## Charge-sensor line shape and quantum capacitance of an interdot transition

One electron is shared by two quantum dots in a silicon nanowire. A charge sensor reads in which dot it sits, and a resonator on a gate reads how easily it moves. Both signals are derived here from one two-level Hamiltonian.

### Premises and conventions

1. The electron has charge $-e$ with $e>0$. Each dot contributes one orbital level, $|1\rangle$ or $|2\rangle$, and all other levels and charge states are too high in energy to be occupied or mixed in. Spin doubles both levels alike and does not enter $H$, so it cancels from thermal averages.
2. The tunnel coupling $t>0$ is independent of the gate voltage $V$. All other electrodes are held at fixed voltages.
3. The electrostatics is linear. With the electron in dot $j$, the charge on the gate is
$$Q_j=Q_0+C_gV+e\alpha_j ,$$
where $C_g$ is the geometric capacitance and $\alpha_j$ is the lever arm of the gate on dot $j$.
4. Before any drive is applied, the electron is in thermal equilibrium at temperature $T$. Boltzmann's constant is $k$.
5. The sensor does not disturb the electron. Its average reading is $S_1$ with the electron in dot 1 and $S_2$ with the electron in dot 2, and the direct influence of $V$ on the sensor has been compensated.

### From gate voltage to detuning

At fixed voltages the relevant energy $U_j$ is the electrostatic energy minus the work done by the voltage sources. It obeys $\partial U_j/\partial V=-Q_j$. Integration gives
$$U_j(V)=U_j(0)-(Q_0+e\alpha_j)V-\tfrac12C_gV^2 .$$

The detuning is the energy difference $\varepsilon=U_1-U_2$. The terms common to both dots cancel, and
$$\varepsilon=-ea\,(V-V_0),\qquad a=\alpha_1-\alpha_2 , \tag{1}$$
where $V_0$ is the voltage at which the two levels align. The number $a$ is the detuning lever arm. For $a>0$, a more positive gate lowers dot 1 relative to dot 2.

Measured from the mean energy $(U_1+U_2)/2$, the Hamiltonian is
$$H=\frac{\varepsilon}{2}\sigma_z+t\sigma_x ,\tag{2}$$
with $\sigma_z|1\rangle=|1\rangle$ and $\sigma_z|2\rangle=-|2\rangle$. The mean energy multiplies the unit matrix and does not affect the occupations.

Let $n$ be the probability of finding the electron in dot 1. The average gate charge is then
$$Q=nQ_1+(1-n)Q_2=Q_0+C_gV+e\alpha_2+ea\,n . \tag{3}$$
Moving the electron from dot 2 to dot 1 therefore changes the gate charge by $ea$.

### Thermal occupation

The Pauli matrices anticommute and square to the unit matrix. Squaring equation (2) therefore removes the cross terms:
$$H^2=\left(\frac{\varepsilon^2}{4}+t^2\right)\mathbb 1=\frac{W^2}{4}\mathbb 1,\qquad W=\sqrt{\varepsilon^2+4t^2}. \tag{4}$$
Since $H$ is traceless, its eigenvalues are $+W/2$ and $-W/2$, so $W$ is the level splitting.

In the power series of the Boltzmann operator, even powers of $H$ are multiples of the unit matrix and odd powers are multiples of $H$. Summing them separately gives
$$e^{-H/kT}=\cosh\!\frac{W}{2kT}\,\mathbb 1-\frac{2H}{W}\sinh\!\frac{W}{2kT}.$$
The trace is $2\cosh(W/2kT)$, so the density matrix is
$$\rho=\frac12\left[\mathbb 1-\frac{2H}{W}\tanh\frac{W}{2kT}\right].$$

The projector on dot 1 is $P_1=(\mathbb 1+\sigma_z)/2$. It has $\operatorname{Tr}P_1=1$ and $\operatorname{Tr}(HP_1)=\varepsilon/2$. Hence
$$\boxed{\,n(\varepsilon)=\frac12\left[1-\frac{\varepsilon}{W}\tanh\frac{W}{2kT}\right]\,} \tag{5}$$

At large positive $\varepsilon$ the electron is in dot 2 and $n\to0$. At large negative $\varepsilon$ it is in dot 1 and $n\to1$. At $\varepsilon=0$ the two dots share it equally.

### Line shape of the charge sensor

By premise 5 the average reading is
$$S(\varepsilon)=S_2+(S_1-S_2)\,n(\varepsilon). \tag{6}$$
The normalised reading $(S-S_2)/(S_1-S_2)$ is thus $n$ itself. Two limits show what sets the width of the step.

**Zero temperature.** For $t>0$ the splitting is at least $2t$, so the hyperbolic tangent tends to 1 as $T\to0$, and
$$n=\frac12\left(1-\frac{\varepsilon}{\sqrt{\varepsilon^2+4t^2}}\right).$$
The levels $n=3/4$ and $n=1/4$ require $\varepsilon/W=\mp1/2$, which means $4\varepsilon^2=\varepsilon^2+4t^2$, or $\varepsilon=\mp2t/\sqrt3$. The distance between these points is $4t/\sqrt3$, so tunnelling sets the width.

**Vanishing coupling.** As $t\to0$ at fixed $T>0$, $W\to|\varepsilon|$. The product $(\varepsilon/|\varepsilon|)\tanh(|\varepsilon|/2kT)$ equals $\tanh(\varepsilon/2kT)$, and
$$n=\frac12\left(1-\tanh\frac{\varepsilon}{2kT}\right)=\frac{1}{e^{\varepsilon/kT}+1}.$$
The same two levels now lie at $\varepsilon=\mp kT\ln3$, a distance of $2kT\ln3$. Temperature sets the width.

### Slope of the step and isothermal capacitance

Differentiating equation (5) needs two derivatives. From $dW/d\varepsilon=\varepsilon/W$,
$$\frac{d}{d\varepsilon}\frac{\varepsilon}{W}=\frac1W-\frac{\varepsilon^2}{W^3}=\frac{4t^2}{W^3},\qquad
\frac{d}{d\varepsilon}\tanh\frac{W}{2kT}=\frac{\varepsilon}{2kT\,W}\operatorname{sech}^2\frac{W}{2kT}.$$
The product rule gives
$$-\frac{dn}{d\varepsilon}=\underbrace{\frac{2t^2}{W^3}\tanh\frac{W}{2kT}}_{\chi_q}+\underbrace{\frac{\varepsilon^2}{4kT\,W^2}\operatorname{sech}^2\frac{W}{2kT}}_{\chi_r}. \tag{7}$$

The term $\chi_q$ comes from the change of the eigenstates with detuning, at fixed probabilities of the two eigenstates. The term $\chi_r$ comes from the change of these probabilities.

Suppose first that $V$ varies so slowly that the electron stays in thermal equilibrium. Equation (3) then gives the capacitance beyond $C_g$. With $d\varepsilon/dV=-ea$,
$$C_{\rm iso}=ea\frac{dn}{dV}=(ea)^2\left(-\frac{dn}{d\varepsilon}\right)=(ea)^2(\chi_q+\chi_r). \tag{8}$$
Two minus signs have cancelled, so the contribution is positive for either sign of $a$. Its area is fixed by the end points of the step:
$$\int_{-\infty}^{\infty}C_{\rm iso}\,dV=e|a|\int_{-\infty}^{\infty}\left(-\frac{dn}{d\varepsilon}\right)d\varepsilon=e|a| .$$

### Response to a radio-frequency drive

A resonator drives the gate at angular frequency $\omega$. Consider now a drive during which no relaxation occurs, so that the electron evolves under the Hamiltonian alone. The detuning is $\varepsilon+\delta\varepsilon\cos\omega\tau$, where $\tau$ is time, and $\delta\varepsilon$ is kept to first order.

Write $\mathbf s=\langle\boldsymbol\sigma\rangle$ and $\mathbf B=(2t,0,\varepsilon)$, so that $H=\tfrac12\mathbf B\cdot\boldsymbol\sigma$. Heisenberg's equation and the commutators of the Pauli matrices give the precession equation
$$\hbar\,\dot{\mathbf s}=\mathbf B\times\mathbf s. \tag{9}$$
Before the drive, the density matrix above gives $\mathbf s_0=-P\,\mathbf B/W$ with $P=\tanh(W/2kT)$. This vector is parallel to $\mathbf B$ and does not precess.

The drive adds $\delta\varepsilon\cos\omega\tau\,\hat{\mathbf z}$ to $\mathbf B$. To first order the deviation $\delta\mathbf s$ obeys
$$\hbar\,\delta\dot{\mathbf s}=\mathbf B\times\delta\mathbf s+\delta\varepsilon\cos\omega\tau\;\hat{\mathbf z}\times\mathbf s_0,\qquad
\hat{\mathbf z}\times\mathbf s_0=-\frac{2tP}{W}\hat{\mathbf y}.$$

Use the orthogonal unit vectors $\mathbf b=\mathbf B/W$, $\hat{\mathbf y}$ and
$$\mathbf u=\mathbf b\times\hat{\mathbf y}=\frac{(-\varepsilon,0,2t)}{W},\qquad \mathbf b\times\mathbf u=-\hat{\mathbf y}.$$
The source has no component along $\mathbf b$, so the component of $\delta\mathbf s$ along $\mathbf b$ stays zero. That component measures the population difference of the undriven eigenstates, which is therefore frozen to first order.

With $\delta\mathbf s=y\,\hat{\mathbf y}+v\,\mathbf u$ the remaining equations are
$$\hbar\dot y=-Wv-\frac{2tP}{W}\delta\varepsilon\cos\omega\tau,\qquad \hbar\dot v=Wy.$$
Differentiating the second and inserting the first,
$$\hbar^2\ddot v+W^2v=-2tP\,\delta\varepsilon\cos\omega\tau .$$
For $\hbar\omega\neq W$ the forced solution at the drive frequency is
$$v=-\frac{2tP}{W^2-\hbar^2\omega^2}\,\delta\varepsilon\cos\omega\tau .$$

Since $n=(1+s_z)/2$ and $u_z=2t/W$, the occupation changes by $\delta n=tv/W$. The gate charge changes by $ea\,\delta n$ beyond the geometric part, while the voltage changes by $-\delta\varepsilon\cos\omega\tau/(ea)$. Their ratio is the quantum capacitance at frequency $\omega$:
$$\boxed{\,C_q(\varepsilon,\omega)=(ea)^2\,\frac{2t^2}{W\,(W^2-\hbar^2\omega^2)}\,\tanh\frac{W}{2kT}\,} \tag{10}$$

As $\omega\to0$ this becomes $(ea)^2\chi_q$, the first part of equation (8). The part with $\chi_r$ is missing because no relaxation takes place during the drive. At $T>0$ and $\varepsilon\neq0$ one has $\chi_r>0$, so the low-frequency limit of $C_q$ lies below $C_{\rm iso}$. At $\varepsilon=0$ the two agree.

### Zero-temperature peak

For $T\to0$ and $\omega\to0$,
$$\boxed{\,C_q=(ea)^2\frac{2t^2}{(\varepsilon^2+4t^2)^{3/2}},\qquad C_q^{\max}=\frac{(ea)^2}{4t}\,} \tag{11}$$
The peak is at $\varepsilon=0$, where $W$ has its minimum $2t$. In this limit $\chi_r\to0$ as well, because $W\geq2t$ makes the factor $\operatorname{sech}^2(W/2kT)$ vanish faster than $kT$. The capacitance line is then $(ea)^2$ times the negative derivative of the sensor step.

Half of the peak height is reached when $W^3=2(2t)^3$. This gives $\varepsilon^2=4t^2(2^{2/3}-1)$ and the full width at half maximum
$$\Delta\varepsilon=4t\sqrt{2^{2/3}-1}. \tag{12}$$
A smaller $t$ makes the line higher and narrower, while its area against $V$ remains $e|a|$.

### Peak at finite temperature and frequency

Let $\hbar\omega<2t$. The function $\tanh(x)/x$ decreases for $x>0$, since its derivative has the sign of $2x-\sinh2x$, which is negative. Equation (10) is thus a product of two positive factors, $\tanh(W/2kT)/W$ and $1/(W^2-\hbar^2\omega^2)$, that both decrease with $W$. The maximum is again at $\varepsilon=0$:
$$C_q(0,\omega)=\frac{(ea)^2}{4t}\,\frac{\tanh(t/kT)}{1-(\hbar\omega/2t)^2}. \tag{13}$$

In the low-frequency limit, $\tanh x<1$ and $\tanh x<x$ for $x>0$ bound this height by both $(ea)^2/(4t)$ and $(ea)^2/(4kT)$. Reducing $t$ below $kT$ therefore cannot raise the peak beyond the thermal bound.

### Phase of the reflected wave

The gate is connected to a line of real impedance $Z_0$ through an inductance $L$. The gate node has capacitance $C$ to ground, including $C_g$, and losses are left out of the model. Phasors vary as $e^{j\omega\tau}$. The carrier is set to the resonance far from the transition, $\omega_0=1/\sqrt{LC}$.

Near the transition the node capacitance is $C+C_q$. The load impedance at $\omega_0$ is
$$Z=j\omega_0L+\frac{1}{j\omega_0(C+C_q)}=jX,\qquad X=\sqrt{\frac LC}\,\frac{C_q}{C+C_q},$$
where $\omega_0L=1/(\omega_0C)=\sqrt{L/C}$ was used. The reflection coefficient is
$$\Gamma=\frac{jX-Z_0}{jX+Z_0}=-\frac{Z_0-jX}{Z_0+jX}=-e^{-2j\arctan(X/Z_0)} .$$
Its modulus stays 1. Relative to $C_q=0$, its phase changes by
$$\varphi=-2\arctan\!\left(\frac{1}{Z_0}\sqrt{\frac LC}\,\frac{C_q}{C+C_q}\right). \tag{14}$$

### Numerical illustration

Consider a model double dot in a silicon CMOS nanowire at 0.1 K. The assumed parameters are a tunnel coupling $t$ of 0.02 meV, a detuning lever arm $a$ of 0.3, an inductance of 400 nH, a node capacitance of 0.5 pF and a line impedance of 50 ohm. The drive is small enough for linear response, and no relaxation occurs during it.

**Sensor.** The ratio $t/kT$ is 2.32. At a gate voltage 0.1 mV above $V_0$, equation (1) gives a detuning of −0.0300 meV, and equation (5) gives $n$ = 0.798. The normalised sensor reading has this same value. At the centre of the step it changes by 3.68 per mV.

**Capacitance.** The resonance frequency is 356 MHz. The corresponding quantum $\hbar\omega_0$ is 0.00147 meV, which is below the minimum splitting $2t$ of 0.0400 meV, as equation (13) requires. The zero-temperature, low-frequency peak from equation (11) is 0.180 fF. Equation (13) gives 0.177 fF at the temperature and frequency of the model. Solving equation (10) for half of this height gives a full width of 0.207 mV in gate voltage.

The quantum-capacitance peak is lower at 0.5 K than at 0.1 K, and at the higher temperature the isothermal line is broader, meeting $C_q$ at $V=V_0$ and lying above it on both flanks. The curves show the low-frequency limit of $C_q$ at both temperatures and $C_{\rm iso}$ from equation (8) at the higher one, against $V-V_0$, with $t$ fixed at 0.02 meV and $a$ at 0.3.

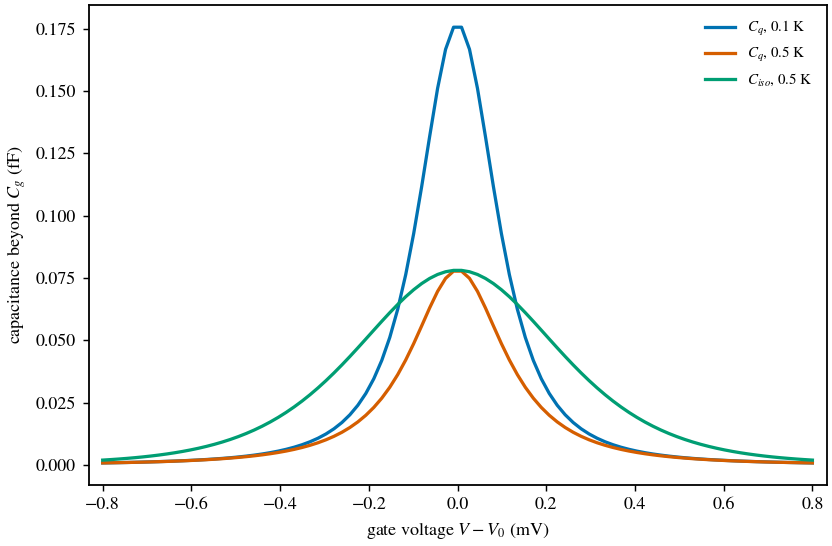

**Reflected phase.** Equation (14) gives a phase change at the peak of −0.0127 rad, or −0.726 degrees.